# Small waves and large waves on a split dislocation

An edge dislocation in a random alloy gains energy by bending towards places where the solute atoms happen to suit it. Here the dislocation is split into two partials a distance $d$ apart, in a model alloy. Its line can take small waves or large ones, and each choice wins somewhere.

**Step 1: the price of a wave.** Let segments of length $\zeta$ shift sideways by $w$. Solute contributions are random, so their typical sum grows only as $\sqrt{\zeta}$. Call it $S\sqrt{\zeta}$, where $S^2$ is the variance of the solute energy change per unit length of line. Bending costs about $\Gamma w^2/(2\zeta)$ per incline, with $\Gamma$ the line tension. Short segments bend too sharply, while long ones average the luck away. At the best $\zeta$,

$$\text{gain per length} \propto \left(\frac{S^2}{w}\right)^{2/3}.$$

A larger wave therefore pays only if it brings enough extra variance.

**Step 2: why there are two options.** For tiny shifts the solute energy hardly changes. For very large ones, $S^2$ grows only logarithmically and loses to $w$. That alone would give one optimum. The second comes from the splitting: when $w\approx d$, one partial lands where the other was, and meets solutes that the dislocation had already sampled. The change in energy is then reduced.

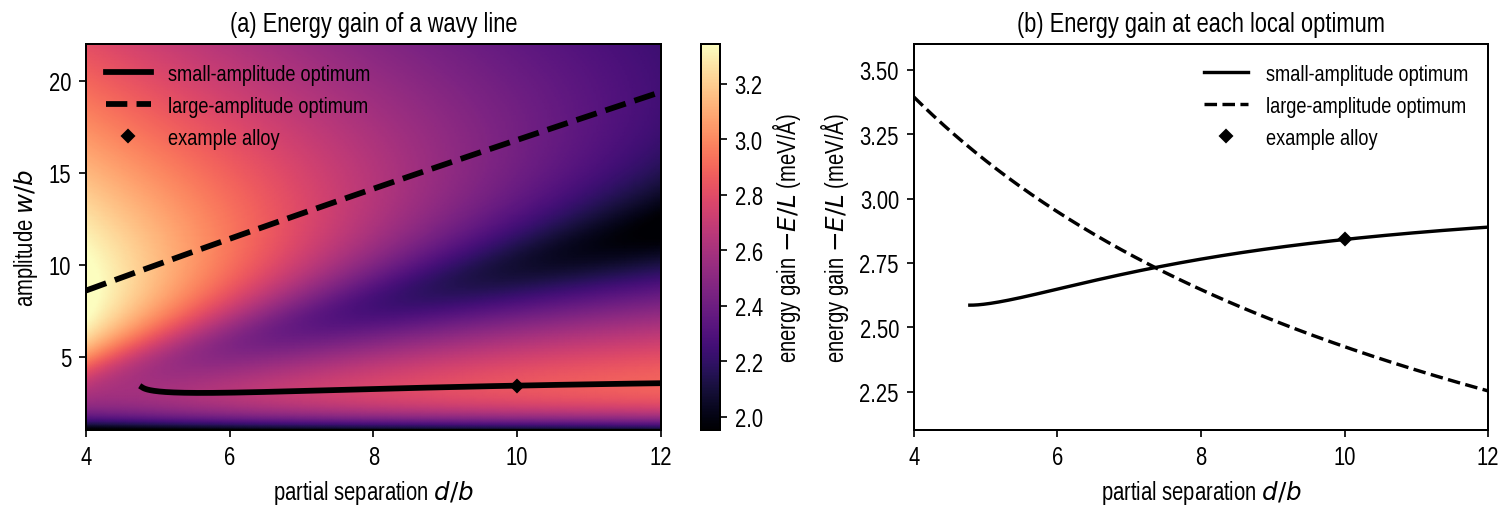

This is the dark band climbing to the right in panel (a), where amplitude and separation are roughly equal. One optimum lies below it, the other above.

**Step 3: what splitting does to each.** In a small wave, each partial finds its own new solutes. Moving the other partial away weakens the interference, so the solid curve in (b) rises. Towards small $d$, the band closes in on the lower optimum until the two merge, and the solid curve ends.

A large wave carries both partials to fresh ground. Close together, they press on the same solutes and their pressures add, which raises the variance. Splitting them weakens this cooperation, lowering the gain at any given large amplitude. Widening the wave recovers only part of the loss, so the dashed curve falls.

**Step 4: what a tie means.** Find the crossing in (b), then go to the same $d/b$ in (a) and divide the dashed amplitude by the solid one. The ratio is about 4. Equal gain requires equal $S^2/w$, so the large wave needs about four times the variance, or twice the typical energy change $S$.

Its segments are longer too. The best length follows $\zeta\propto(w^2/S)^{2/3}$, which gives $(16/2)^{2/3}=4$. Four times as wide and four times as long, the large wave is a magnified copy of the small one, with the same slope.

So closely spaced partials favour the large wave, and widely spaced ones the small wave. The diamond marks an alloy on the second side of the tie. The gains rest on a statistical estimate of a segment's typical luck, so their absolute size is less certain than this competition between shapes.